QUESTION

I fill a deep capacitor trench with polysilicon from silane. At the start the film grows almost equally fast at the bottom and at the mouth: the shortfall at the bottom is about φ₀²/2, with φ₀² = 2kH²/(W₀D₀) small. So I expected a seam about φ₀²W₀/2 wide when the mouth closes. How much does the narrowing of the trench change that?

ANSWER

It changes the power of φ₀: the seam is of order φ₀W₀. A tempting calculation finds a mere logarithm instead. I show that one first, after the set-up both versions share.

Set-up

The trench is a long slot of depth H and initial width W₀. Deposition is first order with surface rate constant k, transport is Knudsen diffusion with diffusivity D (initially D₀), and the gas is quasi-steady. The walls stay nearly parallel, H is held fixed, and deposition on the floor is left out. "Seam width" means the width at the bottom when the mouth closes.

Let x = depth/H, u = local width/W₀, s = mouth width/W₀, and C = concentration/concentration at the mouth. The gas balance is

(1) d/dx[u (D/D₀) dC/dx] = φ₀² C, with C = 1 at x = 0 and dC/dx = 0 at x = 1.

The local width shrinks in proportion to C and the mouth width in proportion to 1, so

(2) ∂u/∂s = C.

The maximum principle gives 0 < C ≤ 1. Hence, as s falls from 1 to 0, u never increases, u − s never decreases, and u ≥ s. Integrating (1) twice gives

(3) 1 − C(x) = φ₀² ∫₀ˣ dy [u D/D₀]⁻¹ ∫_y¹ C dy′.

WRONG ATTEMPT (do not use)

"D is a property of the gas, so D = D₀ throughout. With C ≤ 1 and u ≥ s, (3) gives 1 − C ≤ φ₀²/(2s). Integrating over s, the bottom width obeys

u ≤ s + (φ₀²/2) ln(1/s).

The bottom never widens, so this holds for the final seam at every s. The best choice, s = φ₀²/2, gives

seam ≤ W₀ (φ₀²/2) [1 + ln(2/φ₀²)].

Narrowing therefore amplifies the initial estimate by a logarithm at most."

The symptom

Stop when the trench has closed to W₀/2. The attempt assigns it φ² = 2kH²/(wD₀) = 2φ₀². Now take a fresh trench of width W₀/2 and the same depth. Its Knudsen diffusivity is D₀/2, so φ² = 4φ₀². The two trenches have the same geometry and the same chemistry, yet they get different moduli.

The faulty line

"D = D₀ throughout." In the Knudsen regime molecules collide with the walls, and here D is proportional to the local width: D/D₀ = u. The factor uD/D₀ in (3) is u², not u.

The mended derivation

Upper bound. With C ≤ 1 and u ≥ s, (3) now gives, at every depth,

1 − C ≤ φ₀²/(2s²).

By (2), u − s is the integral of 1 − C from s to 1, so

u ≤ s + (φ₀²/2)(1/s − 1).

Again this bounds the final seam at every s. The minimum is at s = φ₀/√2:

seam/W₀ ≤ √2 φ₀ − φ₀²/2.

Lower bound. While s ≥ φ₀/√2, the same inequalities give C ≥ 1 − φ₀²/(2s²) ≥ 0 and u ≤ s + φ₀²/(2s). Put these into (3) at the bottom:

1 − C(1) ≥ (φ₀²/2) (s² − φ₀²/2)/(s² + φ₀²/2)².

The antiderivative of the last fraction is −s/(s² + φ₀²/2). Integrate from s = φ₀/√2 to 1. Since u − s never decreases afterwards,

seam/W₀ ≥ φ₀/(2√2) − φ₀²/(2 + φ₀²).

As φ₀ → 0, seam/(φ₀W₀) is thus confined between 1/(2√2) and √2. The seam scales as φ₀W₀, and its ratio to your φ₀²W₀/2 grows as 1/φ₀.

Size of the error in your trench

Take W₀ = 200 nm and H = 8000 nm. For a model of the silane step, I assume a reaction probability β = 10⁻⁶ per wall collision and D = (2/3)v̄w, where v̄ is the mean molecular speed and w the width. For small β, k = βv̄/4, so v̄ cancels:

φ₀² = (3/4) β (H/W₀)² = 0.00120, φ₀ = 0.0346.

Seam width in this model:

• initial step coverage, φ₀²W₀/2: 0.120 nm
• wrong attempt: at most 1.01 nm
• mended derivation: between 2.33 nm and 9.68 nm

Even the lower bound lies above the wrong attempt's ceiling. The seam exceeds that ceiling by a factor between 2.3 and 9.6, and it exceeds the initial estimate by a factor between 19 and 81.

The plot below shows the two bounds, the wrong attempt's ceiling and the initial estimate, all as fractions of W₀, against φ₀, with your trench marked at φ₀ = 0.0346. Towards small φ₀ the two bounds fall in proportion to φ₀, while the other two curves fall more steeply. To the left of the crossing, the wrong attempt's ceiling lies below even the lower bound.

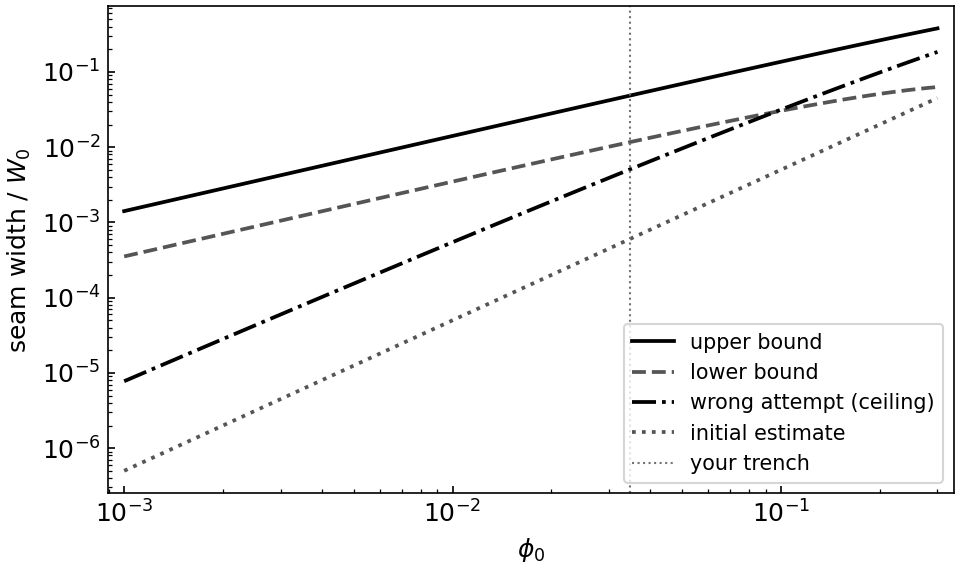

